\section*{Exchange on one Ir--Ir bond from the four levels of a dimer}

\subsection*{The model}

I want $J$, $K$ and $\Gamma$ for a bond of $\alpha$-Li$_2$IrO$_3$ with general $t_{2g}$ hoppings. The smallest model I can use is one bond with one hole on each ion. The formal charges Li$^+$ and O$^{2-}$ leave Ir$^{4+}$, and I put its five $d$ electrons into $t_{2g}$, which leaves one hole. The bond joins two ideal edge-sharing octahedra. It lies along $\hat x-\hat y$, with $x,y,z$ the cubic axes of the octahedra, so it is a $z$ bond.

I number the orbitals $yz,xz,xy$ as $a=x,y,z$. The hole hopping matrix is
\begin{equation}
T=\begin{pmatrix} t_1&t_2&0\\ t_2&t_1&0\\ 0&0&t_3\end{pmatrix}.
\end{equation}
Inversion at the bond centre makes $T$ symmetric for real orbitals. The twofold axis along $z$ reverses $yz$ and $xz$ and keeps $xy$, which gives the zeros. The twofold axis along the bond swaps $yz$ and $xz$, which makes their diagonal entries equal. Electron hoppings have the opposite sign. The results are quadratic in $T$, so they hold for electron hoppings too.

On each ion the hole has the spin-orbit energy $\lambda\,\mathbf l\cdot\mathbf s$ with $\lambda>0$ and $(l_d)_{ab}=-i\epsilon_{dab}$. Its lowest level is the doublet
\begin{equation}
|\chi\rangle_{\rm eff}=\frac{1}{\sqrt3}\sum_a |a\rangle\,\sigma_a\chi ,
\qquad \mathbf l\cdot\mathbf s=-1 ,
\end{equation}
where $\chi$ is a two-component spinor. The pseudospin $\mathbf S=\boldsymbol\sigma/2$ acts on $\chi$.

Two holes on one ion interact through the rotationally invariant Kanamori form, with interorbital repulsion $U-2J_H$ and pair hopping $J_H$. On orbital products $|ab\rangle$ it reads
\begin{equation}
V=(U-2J_H)+J_H X+J_H D,\qquad X|ab\rangle=|ba\rangle,\quad D|ab\rangle=\delta_{ab}\sum_c|cc\rangle .
\end{equation}
An antisymmetric orbital pair has energy $U-3J_H$ and needs a spin triplet. A symmetric traceless pair has $U-J_H$, and the pair $\sum_c|cc\rangle$ has $U+2J_H$. Both of these need a spin singlet.

My premises are these: second order in $T$, projection onto the two doublets, no spin-orbit splitting in the energy denominators, and $0\le J_H<U/3$, so that all three denominators are positive.

\subsection*{Diagonal hoppings}

$V$ does not change when the orbitals are rotated, and the doublet keeps its form if $\boldsymbol\sigma$ is rotated along with them. I can therefore choose axes in which $T$ is diagonal:
\begin{equation}
\hat e_1=\frac{\hat x+\hat y}{\sqrt2},\quad \hat e_2=\frac{\hat y-\hat x}{\sqrt2},\quad \hat e_3=\hat z,\qquad
\tau_1=t_1+t_2,\quad \tau_2=t_1-t_2,\quad \tau_3=t_3 .
\end{equation}

The four low states are the pseudospin singlet $|s\rangle$ and the three triplets $|t_d\rangle=\sigma_d^{(1)}|s\rangle$. Half-turns about the three axes leave $T$ unchanged and give these four states different sets of signs. The effective Hamiltonian therefore cannot mix them, and I need four energies and no diagonalisation.

Let the hole of ion 2 hop to ion 1. The pair amplitude is
\begin{equation}
\Phi(\beta)=\frac13\sum_{ab}\tau_b\,|ab\rangle\,\sigma_a^{(1)}\sigma_b^{(2)}|\beta\rangle .
\end{equation}
As a two-fermion state it has squared norm $2\|\mathcal A\Phi\|^2$, with $\mathcal A$ the antisymmetrising projector. The reverse hop gives the same contribution, because exchanging the ions changes each $|\beta\rangle$ at most by a sign. Hence
\begin{equation}
E_\beta=-2\sum_m\frac{w_m(\beta)}{E_m},\qquad w_m=2\|P_m\mathcal A\Phi(\beta)\|^2 ,
\end{equation}
where $P_m$ projects onto the pair level $E_m$.

For the singlet I use $\sigma_b^{(2)}|s\rangle=-\sigma_b^{(1)}|s\rangle$, which gives
\begin{equation}
\sigma_a^{(1)}\sigma_b^{(2)}|s\rangle=-\delta_{ab}|s\rangle-i\sum_c\epsilon_{abc}|t_c\rangle .
\end{equation}
After antisymmetrisation the triplet part carries $(\tau_a+\tau_b)/2$ for each pair of orbitals. The singlet part is $\sum_a\tau_a|aa\rangle$, which I split into its trace and its traceless rest. With $\Theta=\sum_a\tau_a$ and $Q=\sum_a\tau_a^2$,
\begin{equation}
E_s=-\frac29\left[\frac{Q+\Theta^2}{U-3J_H}+\frac{2Q-\frac23\Theta^2}{U-J_H}+\frac{\frac23\Theta^2}{U+2J_H}\right].
\end{equation}

For a triplet the product is
\begin{equation}
\sigma_a^{(1)}\sigma_b^{(2)}|t_d\rangle=-i\epsilon_{adb}|s\rangle-\delta_{ad}|t_b\rangle-\delta_{db}|t_a\rangle+\delta_{ab}|t_d\rangle .
\end{equation}
The part with equal orbitals is symmetric in the orbitals and in the spins, so antisymmetrisation removes it. The rest contains differences of the $\tau$'s. With $a,b$ the two axes other than $d$,
\begin{equation}
E_d=-\frac29\left[\frac{(\tau_d-\tau_a)^2+(\tau_d-\tau_b)^2}{U-3J_H}+\frac{(\tau_a-\tau_b)^2}{U-J_H}\right].
\end{equation}

\subsection*{From levels to couplings}

The pseudospin Hamiltonian to be matched, up to a constant, is
\begin{equation}
H=J\,\mathbf S_1\cdot\mathbf S_2+K S_1^zS_2^z+\Gamma\,(S_1^xS_2^y+S_1^yS_2^x),
\end{equation}
with positive $J$ antiferromagnetic. In the rotated axes it is diagonal, with couplings $J_1=J+\Gamma$, $J_2=J-\Gamma$ and $J_3=J+K$. The product $S_1^eS_2^e$ equals $-1/4$ in $|s\rangle$. In $|t_d\rangle$ it is $-1/4$ for $e=d$ and $+1/4$ otherwise. Solving for the couplings gives
\begin{equation}
J=E_3-E_s,\qquad K=E_1+E_2-2E_3,\qquad \Gamma=E_2-E_1 .
\end{equation}

I insert the levels and use
\begin{equation}
\frac1{U-3J_H}-\frac1{U-J_H}=\frac{2J_H}{P},\qquad P=(U-3J_H)(U-J_H).
\end{equation}
The result is
\begin{align}
K&=\frac{8J_H}{9}\,\frac{(t_1-t_3)^2-3t_2^2}{P},\qquad
\Gamma=\frac{16J_H}{9}\,\frac{t_2(t_1-t_3)}{P},\\
J&=\frac4{27}\left[\frac{6t_1(t_1+2t_3)}{U-3J_H}+\frac{2(t_1-t_3)^2}{U-J_H}+\frac{(2t_1+t_3)^2}{U+2J_H}\right].
\end{align}
For $J_H>0$, $K$ is negative when $3t_2^2>(t_1-t_3)^2$. With $t_2$ alone, $J$ and $\Gamma$ vanish and $K=-8J_Ht_2^2/(3P)$ remains.

\subsection*{Check without Hund's coupling}

At $J_H=0$ the three triplets are degenerate, so $K=\Gamma=0$, and
\begin{equation}
J=\frac{4(2t_1+t_3)^2}{9U}.
\end{equation}
I can get this another way. The hopping amplitude between the two doublets is
\begin{equation}
\frac13\sum_{ab}\sigma_aT_{ab}\sigma_b=\frac{\operatorname{tr}T}{3}=\frac{2t_1+t_3}{3}\equiv\tau .
\end{equation}
A one-orbital dimer with this amplitude has the singlet block
\begin{equation}
\begin{pmatrix}0&2\tau\\2\tau&U\end{pmatrix},
\end{equation}
whose lower level is $-4\tau^2/U$ to second order, while its triplet stays at zero. The splitting $4\tau^2/U$ is the same $J$, which confirms the prefactor.

\subsection*{Numbers}

For the model bond I assume $U=$ 2.0 eV, $J_H=$ 0.3 eV, $t_1=$ 50 meV, $t_2=$ 250 meV and $t_3=$ −150 meV. The diagonal hoppings are then 300 meV, −200 meV and −150 meV. The four levels, measured from two separate holes without hopping, are

\begin{center}
\begin{tabular}{lr}
State & Energy (meV)\\ \hline
$|t_1\rangle$ & -91.74\\
$|t_2\rangle$ & -77.48\\
$|t_3\rangle$ & -74.09\\
$|s\rangle$ & -71.11
\end{tabular}
\end{center}

The ground state is $|t_1\rangle$, the triplet belonging to the axis $\hat x+\hat y$. To compare with the general formulas without using the rotated axes, I also write the second-order operator as a matrix with the original $T$:
\begin{equation}
H_{\rm eff}=-2B^\dagger(1-P_{12})V^{-1}B,\qquad
B=\frac13\sum_{abc}|ab\rangle\,T_{bc}\,\sigma_a\otimes\sigma_c ,
\end{equation}
where $P_{12}$ exchanges orbital and spin of the two holes. The couplings follow from traces, for instance $\Gamma=\operatorname{tr}[H_{\rm eff}\,(\sigma_x\otimes\sigma_y)]$.

\begin{center}
\begin{tabular}{lrrr}
Coupling (meV) & Four levels & General formula & Matrix\\ \hline
$J$ & -2.99 & -2.99 & -2.99\\
$K$ & -21.03 & -21.03 & -21.03\\
$\Gamma$ & 14.26 & 14.26 & 14.26
\end{tabular}
\end{center}

The three routes agree. For these parameters $K$ is the largest coupling in magnitude, and it is negative. Setting $J_H=0$ with the same hoppings gives $J=$ 0.556 meV, so Hund's coupling reverses the sign of $J$ here. These values belong to the assumed model bond.

$K$ changes from positive to negative at $t_2=$ 115 meV. The figure shows the three couplings against $t_2$, with $U=$ 2.0 eV, $J_H=$ 0.3 eV, $t_1=$ 50 meV and $t_3=$ −150 meV held fixed. $\Gamma$ grows linearly from zero, while $J$ does not depend on $t_2$.

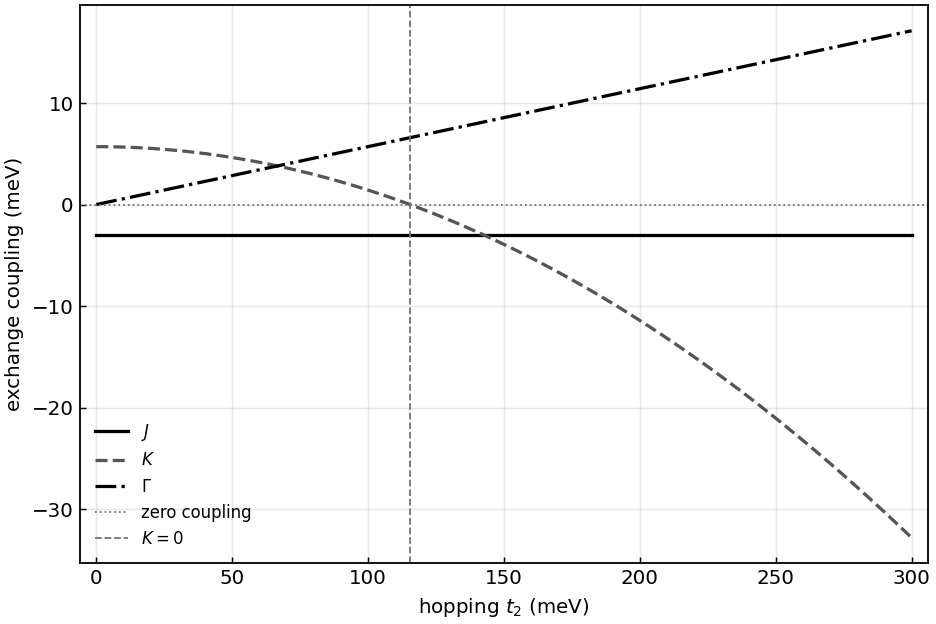

\subsection*{Trigonal distortion}

The four levels also give the exchange tensor for any real symmetric $T$. From $J_a-J_b=2(E_b-E_a)$ I find
\begin{equation}
J_a-J_b=\frac{8J_H}{9P}\left[(3\tau_a^2-2\Theta\tau_a)-(3\tau_b^2-2\Theta\tau_b)\right].
\end{equation}
Rotated back to the cubic axes, this becomes
\begin{equation}
\mathcal J=J_0\,\mathbf 1+\frac{8J_H}{9P}\left[3T^2-2(\operatorname{tr}T)\,T\right],
\end{equation}
with $J_0$ a scalar. In the ideal bond $T$ has no $xz$ or $yz$ entry, so neither has $\mathcal J$, and $J$, $K$ and $\Gamma$ are the whole exchange.

A trigonal distortion along $\hat x+\hat y+\hat z$ removes the twofold axis along $z$. It keeps inversion and the twofold axis along the bond. A hopping $t_4$ between $xy$ and each of $yz$ and $xz$ is then allowed, with equal amplitudes. I keep the doublet of the ideal octahedron and let the distortion act through $t_4$. The new entries $\mathcal J_{xz}=\mathcal J_{yz}$ are
\begin{equation}
\Gamma'=\frac{8J_H}{9}\,\frac{t_4\,(3t_2+t_3-t_1)}{P},
\end{equation}
and they multiply $S_1^xS_2^z+S_1^zS_2^x+S_1^yS_2^z+S_1^zS_2^y$. The same tensor adds $8J_Ht_4^2/(3P)$ to both $K$ and $\Gamma$. Thus $\Gamma'$ starts at first order in $t_4$, while the changes of $K$ and $\Gamma$ are of second order. With an assumed $t_4=$ 20 meV I get $\Gamma'=$ 1.57 meV, and the matrix $H_{\rm eff}$ with the enlarged $T$ gives 1.57 meV.